# Cube-root law for gas-cluster infusion depth

**Claim.** A cluster of total kinetic energy $E$ strikes a solid. A fraction $f$ of $E$ is spent in a hemisphere of target that needs the energy density $w$ for mixing. The infused depth is then

$$h=\left(\frac{3fE}{2\pi w}\right)^{1/3}.$$

At fixed $f$ and $w$ the depth is set by the total energy $E$, not by the energy per atom.

## 1. Symbols and premises

The target fills $z>0$, with $z$ the depth below its flat surface. Volumes and depths are counted in the undisturbed target. The cluster has $N$ atoms, each atom of a molecule being counted, and the mean energy per atom is $\varepsilon=E/N$.

- **P1. Target.** It is homogeneous and isotropic, and each cluster strikes undisturbed material.
- **P2. Energy.** The target receives the energy $fE$, with $0<f\le 1$, and holds it until mixing ends. The remainder $(1-f)E$ takes no part in mixing.
- **P3. Shape.** The energized region is a hemisphere centred on the point of impact. Its radius $r$ grows from a starting value $a$, and the energy is shared evenly over its volume at each stage.
- **P4. Threshold.** The region grows and mixes while its energy density $u$ exceeds $w$. Growth and mixing end when $u=w$. Here $w$ is energy per volume above that of the undisturbed solid.
- **P5. Same constants.** The clusters compared have the same $f$ and the same $w$.
- **P6. Infusion.** The dopant atoms that stay in the target are spread evenly over the mixed hemisphere. The infused depth is the greatest depth they reach.

The starting radius is taken as that of the spherical cluster. With a volume $v$ per atom in the cluster,

$$\frac{4\pi}{3}a^3=Nv .\tag{1}$$

The premise $a<h$ is turned into a condition on $\varepsilon$ in section 5.

## 2. Volume of the hemisphere

At depth $z$ a hemisphere of radius $r$ has a circular section of radius $\sqrt{r^2-z^2}$. Adding the sections gives

$$V(r)=\int_0^r\pi(r^2-z^2)\,dz=\pi\left(r^3-\frac{r^3}{3}\right)=\frac{2\pi}{3}r^3 .\tag{2}$$

## 3. Energy balance and final radius

By P2 and P3 the energy $fE$ is constant during growth and evenly shared. Hence

$$u(r)=\frac{fE}{V(r)}=\frac{3fE}{2\pi r^3},\qquad \frac{du}{dr}=-\frac{9fE}{2\pi r^4}<0 .\tag{3}$$

The density falls steadily from large values at small $r$ towards zero at large $r$. It therefore equals $w$ at one radius and no other. Call this radius $h$. Since $a<h$, the region starts with $u(a)>w$, and by P4 it grows until

$$\frac{3fE}{2\pi h^3}=w .$$

Multiplying by $h^3/w$ and taking the positive cube root gives

$$\boxed{\,h=\left(\frac{3fE}{2\pi w}\right)^{1/3}}\tag{4}$$

The deepest point of the hemisphere lies straight below the point of impact, at $z=h$. By P6 this is the infused depth.

**Check by shells.** Charge each shell of area $2\pi r^2$ and thickness $dr$ with the energy density $w$. The total out to $h$ is

$$\int_0^h w\,2\pi r^2\,dr=\frac{2\pi}{3}wh^3=fE ,$$

which is the energy supplied.

**Units.** $E/w$ is an energy divided by an energy per volume, hence a volume. Its cube root is a length.

## 4. Where the exponent comes from

Replace the hemisphere by a half-spheroid of depth $h$ and surface radius $h/s$, with a fixed ratio $s$. Its section at depth $z$ has the area $\pi(h/s)^2(1-z^2/h^2)$, so

$$V=\int_0^h\frac{\pi h^2}{s^2}\left(1-\frac{z^2}{h^2}\right)dz=\frac{2\pi h^3}{3s^2},\qquad h=\left(\frac{3s^2fE}{2\pi w}\right)^{1/3}.$$

The prefactor changes with $s$; the exponent does not. The exponent $1/3$ follows from $V\propto h^3$, that is, from a region that keeps its shape as it grows. The factor $3/(2\pi)$ belongs to the hemisphere, $s=1$.

## 5. Total energy against energy per atom

**Fixed $E$.** Equation (4) contains neither $N$ nor $\varepsilon$. By P5, $f$ and $w$ do not bring them in either. Thus

$$\left(\frac{\partial h}{\partial N}\right)_{E}=0 .$$

Splitting the same $E$ among more atoms lowers $\varepsilon$ and leaves $h$ unchanged.

**Fixed $\varepsilon$.** Put $E=N\varepsilon$ into (4):

$$h=\left(\frac{3fN\varepsilon}{2\pi w}\right)^{1/3}\propto N^{1/3}.$$

Two clusters with equal $\varepsilon$, one with 8 times as many atoms as the other, differ in depth by a factor of 2. The value of $\varepsilon$ alone therefore does not determine $h$.

**What $\varepsilon$ does determine.** Divide the cube of (4) by $a^3=3Nv/(4\pi)$ from (1):

$$\frac{h^3}{a^3}=\frac{3fE}{2\pi w}\,\frac{4\pi}{3Nv}=\frac{2f\varepsilon}{vw}.\tag{5}$$

The energy per atom sets the depth in units of the cluster radius. The total energy sets the depth itself. The premise $a<h$ becomes

$$\varepsilon>\varepsilon_{\min}=\frac{vw}{2f},\qquad\text{or}\qquad N<\frac{2fE}{vw}.\tag{6}$$

Within this range $\varepsilon$ drops out of $h$.

**Accelerated clusters.** A cluster of charge $Ze$ that starts from rest and falls through a voltage $U$ gains $E=ZeU$, whatever its mass. A beam with one $Z$ and one $U$ thus has a single $h$, even if $N$ varies within the range (6). At the same $U$, a cluster with charge number $Z$ reaches $Z^{1/3}$ times the depth of a singly charged one.

## 6. Sensitivity and scaling

The logarithm of (4) is

$$\ln h=\tfrac13\left(\ln f+\ln E-\ln w+\ln\frac{3}{2\pi}\right).$$

Its differential is

$$\frac{dh}{h}=\frac13\left(\frac{df}{f}+\frac{dE}{E}-\frac{dw}{w}\right).\tag{7}$$

A small relative error in $w$ enters $h$ with one third of its size and the opposite sign.

For two energies with the same $f$ and $w$, the ratio of depths is

$$\frac{h_2}{h_1}=\left(\frac{E_2}{E_1}\right)^{1/3}.$$

One known depth $h_1$ at $E_1$ thus fixes the depth at $E_2$ without separate values of $f$ and $w$.

## 7. Dopant profile and concentration

By P6 the number of dopant atoms in a slice is proportional to the slice's volume. The normalized depth distribution for one impact is

$$p(z)=\frac{\pi(h^2-z^2)}{2\pi h^3/3}=\frac{3(h^2-z^2)}{2h^3},\qquad 0\le z\le h .\tag{8}$$

Its mean is

$$\langle z\rangle=\int_0^h z\,p(z)\,dz=\frac{3}{2h^3}\left(\frac{h^4}{2}-\frac{h^4}{4}\right)=\frac{3h}{8}.\tag{9}$$

The share of dopant below the depth $\zeta h$, with $0\le\zeta\le1$, is

$$\int_{\zeta h}^{h}p(z)\,dz=1-\frac{3\zeta}{2}+\frac{\zeta^3}{2}.$$

At $\zeta=1/2$ this is $5/16$. The infused depth $h$ marks the end of the profile, not its mean.

If all $G$ dopant atoms of a cluster stay in the target, their concentration in the hemisphere is

$$c=\frac{G}{V(h)}=\frac{Gw}{fE}.\tag{10}$$

At fixed $G$, raising $E$ deepens the region as $E^{1/3}$ and dilutes the dopant as $1/E$.

## 8. Illustration: argon clusters with GeH$_4$ into silicon

Two clusters, A and B, each have $E=$ 30 keV. The silicon target is represented by a model with assumed $f=$ 0.5 and assumed $w=$ 50 eV/nm³. Both clusters have an assumed volume per atom $v=$ 0.04 nm³. The depths and concentrations below are results of this model.

From (4),

$$h=\left(\frac{3fE}{2\pi w}\right)^{1/3},$$

which gives $h=$ 5.23 nm. The mixed volume is $fE/w=$ 300 nm³.

Each GeH$_4$ molecule counts as five atoms and brings one germanium atom. Equations (1), (5) and (10) give the table, with all germanium taken to stay in the target.

| Quantity | Cluster A | Cluster B |
|---|---:|---:|
| Ar atoms | 4750 | 1900 |
| GeH$_4$ molecules, $G$ | 50 | 20 |
| All atoms, $N$ | 5000 | 2000 |
| $\varepsilon=E/N$ (eV) | 6 | 15 |
| Cluster radius $a$ (nm) | 3.63 | 2.67 |
| $h/a$ from (5) | 1.44 | 1.96 |
| $h=a\,(h/a)$ (nm) | 5.23 | 5.23 |
| Ge concentration $c$ (cm⁻³) | 1.67 × 10²⁰ | 6.67 × 10¹⁹ |

The bound (6) is $\varepsilon_{\min}=$ 2 eV, and both clusters lie above it. Their energies per atom differ by a factor of 2.50, yet their depths agree. The smaller radius of B is offset by its larger ratio $h/a$.

The infused depth $h$ is plotted against the number of atoms $N$ with $f=$ 0.5 and $w=$ 50 eV/nm³ held fixed, once at the total energy $E=$ 30 keV and once at each of the energies per atom of A and B. At fixed $E$ the depth is the same for every $N$ shown, while at fixed $\varepsilon$ it grows with $N$. Each rising curve meets the level line at the size of its own cluster, marked A or B.

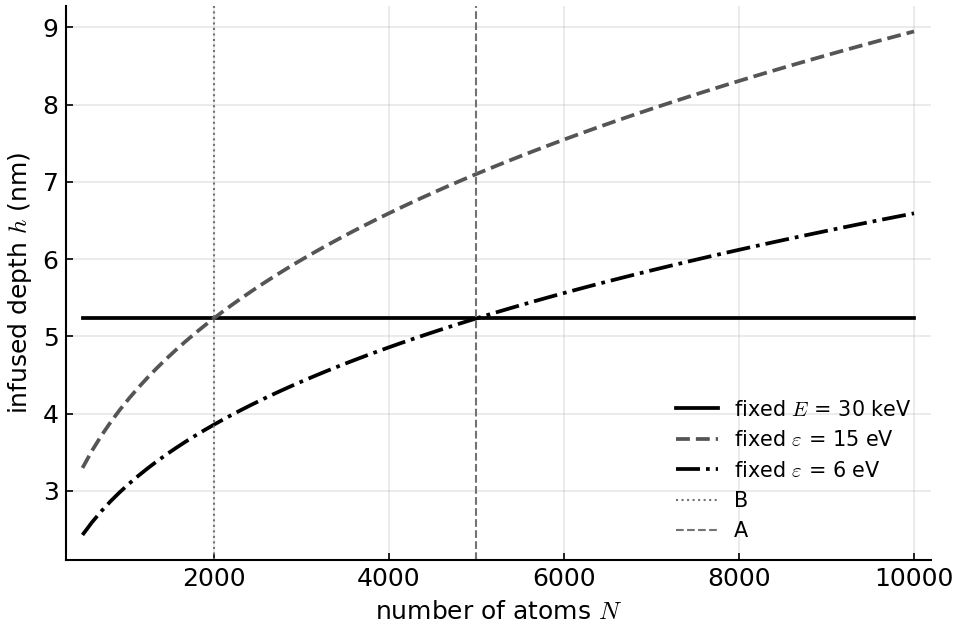

The mean germanium depth from (9) is 1.96 nm. Doubling the assumed $w$ would reduce $h$ to 4.15 nm; halving it would raise $h$ to 6.59 nm. To double the original depth at unchanged $f$ and $w$, the cluster energy must rise by a factor of 8, to 240 keV.